\section*{Peroxide pot life and iron partition in a ferric slurry}

\subsection*{1. Premises and notation}

Write $P=[\mathrm{H_2O_2}]$, $x=[\mathrm{Fe^{3+}}]$, $y=[\mathrm{Fe^{2+}}]$, $z=[\mathrm{OH}]$ and $w=[\mathrm{HO_2}]$. Here $x$ counts the free ferric ion, meaning ferric iron that is not bound to the stabiliser.

(a) The slurry is stored well mixed at constant volume, temperature and pH. The abrasive and the vessel are inert, and evolved oxygen takes no further part. All constants are conditional constants at the fixed pH, and $\mathrm{HO_2}$ stands for the radical together with its conjugate base.

(b) The Barb chain consists of five irreversible steps with mass-action rates:
\begin{equation}
\begin{aligned}
&\text{R1:} & \mathrm{Fe^{3+}+H_2O_2}&\to\mathrm{Fe^{2+}+HO_2+H^+}, & r_1&=k_1xP,\\
&\text{R2:} & \mathrm{Fe^{2+}+H_2O_2+H^+}&\to\mathrm{Fe^{3+}+OH+H_2O}, & r_2&=k_2yP,\\
&\text{R3:} & \mathrm{OH+H_2O_2}&\to\mathrm{HO_2+H_2O}, & r_3&=k_3zP,\\
&\text{R4:} & \mathrm{Fe^{3+}+HO_2}&\to\mathrm{Fe^{2+}+O_2+H^+}, & r_4&=k_4xw,\\
&\text{R5:} & \mathrm{Fe^{2+}+HO_2+H^+}&\to\mathrm{Fe^{3+}+H_2O_2}, & r_5&=k_5yw.
\end{aligned}
\label{eq:steps}
\end{equation}
All OH is thus consumed by peroxide. Parts 2 to 5 use these five steps, and Part 6 adds a sixth.

(c) A stabilising ligand binds ferric iron in a 1:1 complex that stays at equilibrium, with concentration $B=KLx$. The concentration $L$ of unbound ligand is held constant. The ligand does not bind ferrous iron, and neither ligand nor complex reacts with peroxide or radicals. The total iron concentration is $C=x+y+B$.

(d) The intermediates are quasi-steady: at the current value of $P$, the net rates of formation of $y$, $z$ and $w$ are set to zero.

(e) The pot life $t_f$ is the time in which $P$ falls from $P_0$ to $fP_0$, with $0<f<1$. The clock starts with the quasi-steady state established.

\subsection*{2. The quasi-steady state}

Counting what each step in \eqref{eq:steps} forms and consumes gives
\begin{equation}
\begin{aligned}
\frac{dz}{dt}&=r_2-r_3, & \frac{dw}{dt}&=r_1+r_3-r_4-r_5,\\
\frac{dy}{dt}&=r_1-r_2+r_4-r_5, & -\frac{dP}{dt}&=r_1+r_2+r_3-r_5 .
\end{aligned}
\label{eq:balances}
\end{equation}
The term $-r_5$ in the last equation is the peroxide returned by R5. By premise (d) the OH balance gives $r_3=r_2$, so that $z=k_2y/k_3$. The balances of $w$ and $y$ then read
\begin{equation}
r_1+r_2=r_4+r_5,\qquad r_1+r_4=r_2+r_5 .
\end{equation}
Their sum and their difference give
\begin{equation}
r_1=r_5,\qquad r_2=r_4 .
\label{eq:pairs}
\end{equation}
Initiation therefore equals termination, and the three propagation steps R2, R3 and R4 run at one common rate. In terms of concentrations, \eqref{eq:pairs} is
\begin{equation}
k_1xP=k_5yw,\qquad k_2yP=k_4xw .
\end{equation}
Dividing the second equation by the first removes $P$ and $w$ and leaves $k_2y/(k_1x)=k_4x/(k_5y)$. Multiplying the two equations and cancelling $xy$ leaves $k_1k_2P^2=k_4k_5w^2$. Concentrations are positive, so the positive roots apply:
\begin{equation}
\boxed{\frac{[\mathrm{Fe^{2+}}]}{[\mathrm{Fe^{3+}}]}=\rho\equiv\sqrt{\frac{k_1k_4}{k_2k_5}}},
\qquad
w=w_0\equiv P\sqrt{\frac{k_1k_2}{k_4k_5}} .
\label{eq:ratio}
\end{equation}
The ferrous-to-ferric ratio is independent of the peroxide concentration, and the $\mathrm{HO_2}$ concentration is independent of the iron concentration. The chain length, defined as the number of propagation cycles per initiation, is
\begin{equation}
\nu=\frac{r_2}{r_1}=\frac{k_2\rho}{k_1}=\sqrt{\frac{k_2k_4}{k_1k_5}} .
\label{eq:nu}
\end{equation}

\subsection*{3. The rate of peroxide loss}

In the peroxide balance of \eqref{eq:balances}, $r_1$ cancels $r_5$ and $r_3$ equals $r_2$. Hence $-dP/dt=2r_2=2k_2yP$. Inserting $y=\rho x$ gives
\begin{equation}
\boxed{-\frac{d[\mathrm{H_2O_2}]}{dt}=2\kappa\,[\mathrm{Fe^{3+}}][\mathrm{H_2O_2}]},
\qquad
\kappa\equiv k_2\rho=\sqrt{\frac{k_1k_2k_4}{k_5}} .
\label{eq:rate}
\end{equation}
The constant $k_3$ drops out because every OH radical reacts by R3, whatever the speed of that step. Oxygen forms at the rate $r_4=r_2$, half the rate of peroxide loss, in agreement with the sum of R2, R3 and R4:
\begin{equation}
\mathrm{2\,H_2O_2\to 2\,H_2O+O_2}.
\end{equation}

\subsection*{4. Iron partition and pot life}

Define $\Lambda=1+KL$. With $B=KLx$ and $y=\rho x$, the iron balance becomes $C=(\Lambda+\rho)x$. The free ferric, ferrous and bound fractions are therefore
\begin{equation}
\frac{x}{C}=\frac{1}{\Lambda+\rho},\qquad
\frac{y}{C}=\frac{\rho}{\Lambda+\rho},\qquad
\frac{B}{C}=\frac{KL}{\Lambda+\rho} .
\label{eq:partition}
\end{equation}
The ratio of ferrous iron to all ferric iron, bound and free, is $y/(x+B)=\rho/\Lambda$.

None of these fractions contains $P$, so $x$ stays constant while the peroxide decays. Equation \eqref{eq:rate} is then of first order, and separation of variables gives
\begin{equation}
P(t)=P_0e^{-k_{\mathrm{obs}}t},\qquad
k_{\mathrm{obs}}=2\kappa x=\frac{2\kappa C}{\Lambda+\rho} .
\label{eq:kobs}
\end{equation}
Setting $P=fP_0$ yields the pot life,
\begin{equation}
\boxed{t_f=\frac{1+KL+\rho}{2\kappa C}\,\ln\frac1f} .
\label{eq:life}
\end{equation}
It is independent of $P_0$ and inversely proportional to the total iron. Relative to $L=0$ at the same $C$, the ligand lengthens it by the factor $(1+KL+\rho)/(1+\rho)$.

\subsection*{5. Stability and relaxation time}

To find how quickly the state \eqref{eq:ratio} is restored after a small disturbance, hold $P$ and $x$ fixed and keep $r_3=r_2$. Differentiating $dy/dt$ and $dw/dt$ with respect to $y$ and $w$ gives the Jacobian
\begin{equation}
J=\begin{pmatrix}
-(k_2P+k_5w) & k_4x-k_5y\\
k_2P-k_5w & -(k_4x+k_5y)
\end{pmatrix}.
\end{equation}
At the steady state, \eqref{eq:pairs} and \eqref{eq:nu} give $k_4x=\nu k_5y$ and $k_2P=\nu k_5w$. The product of the off-diagonal entries is then $k_5^2yw(\nu-1)^2\ge0$, so both eigenvalues are real. The trace is negative, and the determinant
\begin{equation}
\det J=2k_5(k_2yP+k_4xw)=4k_2k_5yP
\end{equation}
is positive. Both eigenvalues $\lambda_\pm$ are therefore negative, and the state is stable. The sum of the two relaxation times, which bounds each of them, is
\begin{equation}
\tau=-\frac1{\lambda_+}-\frac1{\lambda_-}
=-\frac{\operatorname{tr}J}{\det J}
=\frac{k_2P+k_5w+k_4x+k_5y}{4k_2k_5yP} .
\label{eq:tau}
\end{equation}
Premise (d) corresponds to the separation of time scales $\tau\ll1/k_{\mathrm{obs}}$.

\subsection*{6. Radical self-reaction at little free ferric ion}

Binding the iron lowers $x$ and $y$ but leaves $w_0$ unchanged. It therefore slows R5 relative to any reaction between two $\mathrm{HO_2}$ radicals. To find the consequence, add the step
\begin{equation}
\text{R6:}\quad \mathrm{2\,HO_2\to H_2O_2+O_2},\qquad r_6=k_6w^2,
\end{equation}
and take $\nu>1$, with $\rho$, $w_0$, $\nu$ and $\kappa$ still denoting the square-root expressions above. In \eqref{eq:balances}, $dw/dt$ gains the term $-2r_6$ and $-dP/dt$ gains the term $-r_6$. The same sum and difference as in Part 2 now give
\begin{equation}
r_1=r_5+r_6,\qquad r_2=r_4+r_6,\qquad -\frac{dP}{dt}=2r_2 .
\label{eq:six}
\end{equation}
Put $w=sw_0$ and $y=g\rho x$, so that $s=g=1$ is the five-step state. The rates relative to $r_1$ are
\begin{equation}
\frac{r_2}{r_1}=\nu g,\quad
\frac{r_4}{r_1}=\nu s,\quad
\frac{r_5}{r_1}=gs,\quad
\frac{r_6}{r_1}=\varepsilon s^2,\qquad
\varepsilon\equiv\frac{k_2k_6P}{k_4k_5x} .
\end{equation}
The first two equations of \eqref{eq:six} become $1=gs+\varepsilon s^2$ and $\nu g=\nu s+\varepsilon s^2$. Subtracting one from the other gives $g$, and substituting back gives $\varepsilon$:
\begin{equation}
g(s)=\frac{1+\nu s}{\nu+s},\qquad
\varepsilon(s)=\frac{\nu}{\nu+s}\left(\frac1{s^2}-1\right).
\label{eq:param}
\end{equation}
On $0<s<1$ the function $\varepsilon(s)$ is a product of two positive decreasing factors and falls from infinity to zero. Each $\varepsilon>0$ thus fixes one value of $s$ in this interval. Further,
\begin{equation}
1-g=\frac{(\nu-1)(1-s)}{\nu+s}>0,\qquad
\frac{dg}{ds}=\frac{\nu^2-1}{(\nu+s)^2}>0 .
\end{equation}
The five-step laws \eqref{eq:ratio} and \eqref{eq:rate} are recovered as $\varepsilon\to0$, that is, for $x\gg k_2k_6P/(k_4k_5)$.

The iron balance is now $C=(\Lambda+\rho g)x$. The definition of $\varepsilon$ and the decay coefficient $k=-d\ln P/dt=2k_2y$ then give
\begin{equation}
P(s)=\frac{k_4k_5C}{k_2k_6}\,\frac{\varepsilon(s)}{\Lambda+\rho g(s)},\qquad
k(s)=\frac{2\kappa C\,g(s)}{\Lambda+\rho g(s)} .
\label{eq:Pk}
\end{equation}
Since $P(s)$ decreases monotonically, the conditions $P(s_0)=P_0$ and $P(s_f)=fP_0$ fix $s_0$ and $s_f$. Integrating $dt=-d\ln P/k$ gives the six-step pot life,
\begin{equation}
t_f'=-\int_{s_0}^{s_f}\frac{1}{k(s)}\,\frac{d\ln P}{ds}\,ds .
\label{eq:life6}
\end{equation}
The quotient $g/(\Lambda+\rho g)$ increases with $g$, and $g<1$, so $k(s)<k_{\mathrm{obs}}$ throughout. Hence $t_f'>t_f$: for $\nu>1$, equation \eqref{eq:life} is a lower bound on the pot life for every $k_6>0$.

\subsection*{7. Numerical illustration}

Take a model stabilised slurry for tungsten polishing with $C=0.001$ mol/L, $L=0.01$ mol/L and $P_0=0.6$ mol/L, and let $f=0.9$. The assumed binding constant is $K=1 \times 10^{5}$ L/mol. The assumed rate constants, in $\mathrm{L\,mol^{-1}\,s^{-1}}$, are
\begin{equation}
\begin{aligned}
k_1&=0.002, & k_2&=60, & k_3&=3 \times 10^{7},\\
k_4&=2 \times 10^{5}, & k_5&=1 \times 10^{6}, & k_6&=1 \times 10^{6}.
\end{aligned}
\end{equation}
All results below belong to this model.

\emph{Five-step chain.} Equations \eqref{eq:ratio} to \eqref{eq:rate} give $\rho=0.00258$, $\nu=77.5$ and $\kappa=0.155\ \mathrm{L\,mol^{-1}\,s^{-1}}$. By \eqref{eq:partition}, $99.90$\,\% of the iron is bound, and the unbound iron consists of
\begin{equation}
x=9.99 \times 10^{-7}\ \mathrm{mol/L},\qquad y=2.58 \times 10^{-9}\ \mathrm{mol/L}.
\end{equation}
The initial radical concentrations are $w_0=4.65 \times 10^{-7}$ mol/L and $z=5.16 \times 10^{-15}$ mol/L. Equations \eqref{eq:kobs} and \eqref{eq:life} give
\begin{equation}
k_{\mathrm{obs}}=3.10 \times 10^{-7}\ \mathrm{s^{-1}},\qquad t_f=3.94\ \text{days},
\end{equation}
which is $998$ times the five-step pot life without ligand. At $P_0$, equation \eqref{eq:tau} gives $\tau=99$ s, less than a thousandth of $t_f$ and of $1/k_{\mathrm{obs}}$, consistent with premise (d).

\emph{With the self-reaction.} Solving \eqref{eq:Pk} gives $s_0=0.0743$ and $s_f=0.0782$. At the start $\varepsilon=180\gg1$, and R6 carries the fraction $\varepsilon s_0^2=0.994$ of the termination. The factor $g=0.0871$ lowers the initial ratio of ferrous to free ferric iron to $g\rho=2.25 \times 10^{-4}$. The integral \eqref{eq:life6} gives
\begin{equation}
t_f'=44.2\ \text{days}.
\end{equation}
With so little free ferric ion, the five-step value of $3.94$ days is a lower bound that the six-step model slurry exceeds by a factor of $11.2$.

The two pot lives lie close together at little ligand and draw apart as more of the iron is bound: $t_f$ grows in proportion to $L$ once $KL\gg1$, while $t_f'$ rises more steeply because R6 takes over the termination and lowers $g$. The curves show \eqref{eq:life} and \eqref{eq:life6} against $L$ at fixed $C=0.001$ mol/L, $P_0=0.6$ mol/L and $f=0.9$, with the constants assumed above. The vertical line marks the model slurry at $L=0.01$ mol/L.

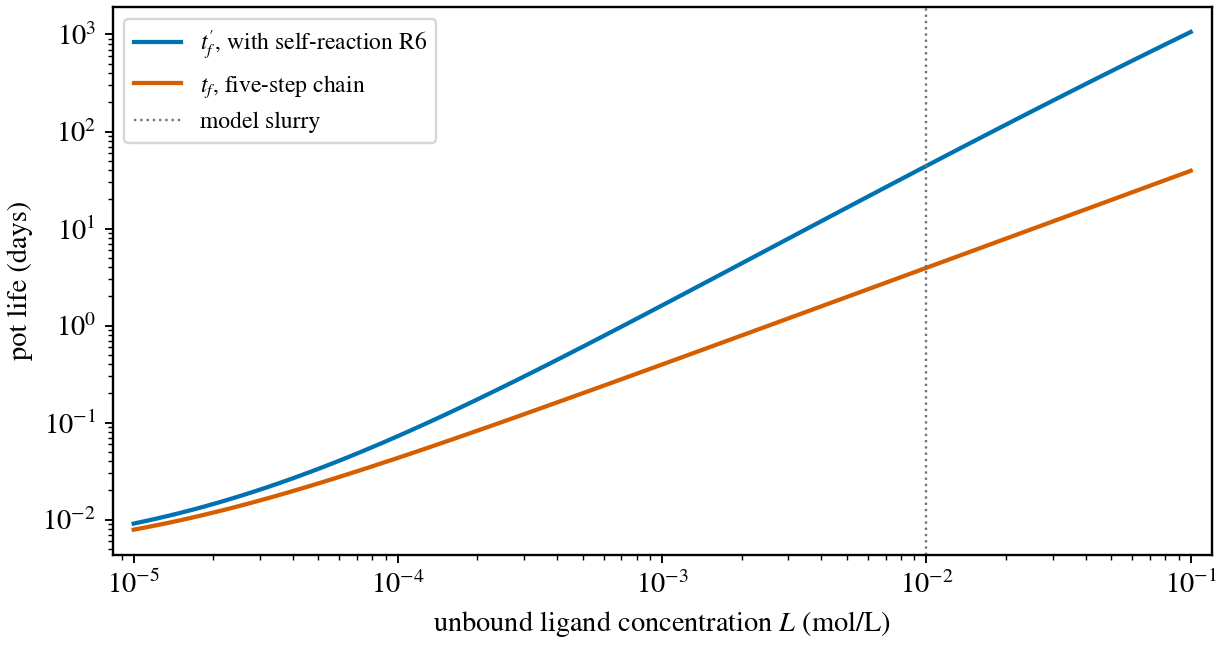

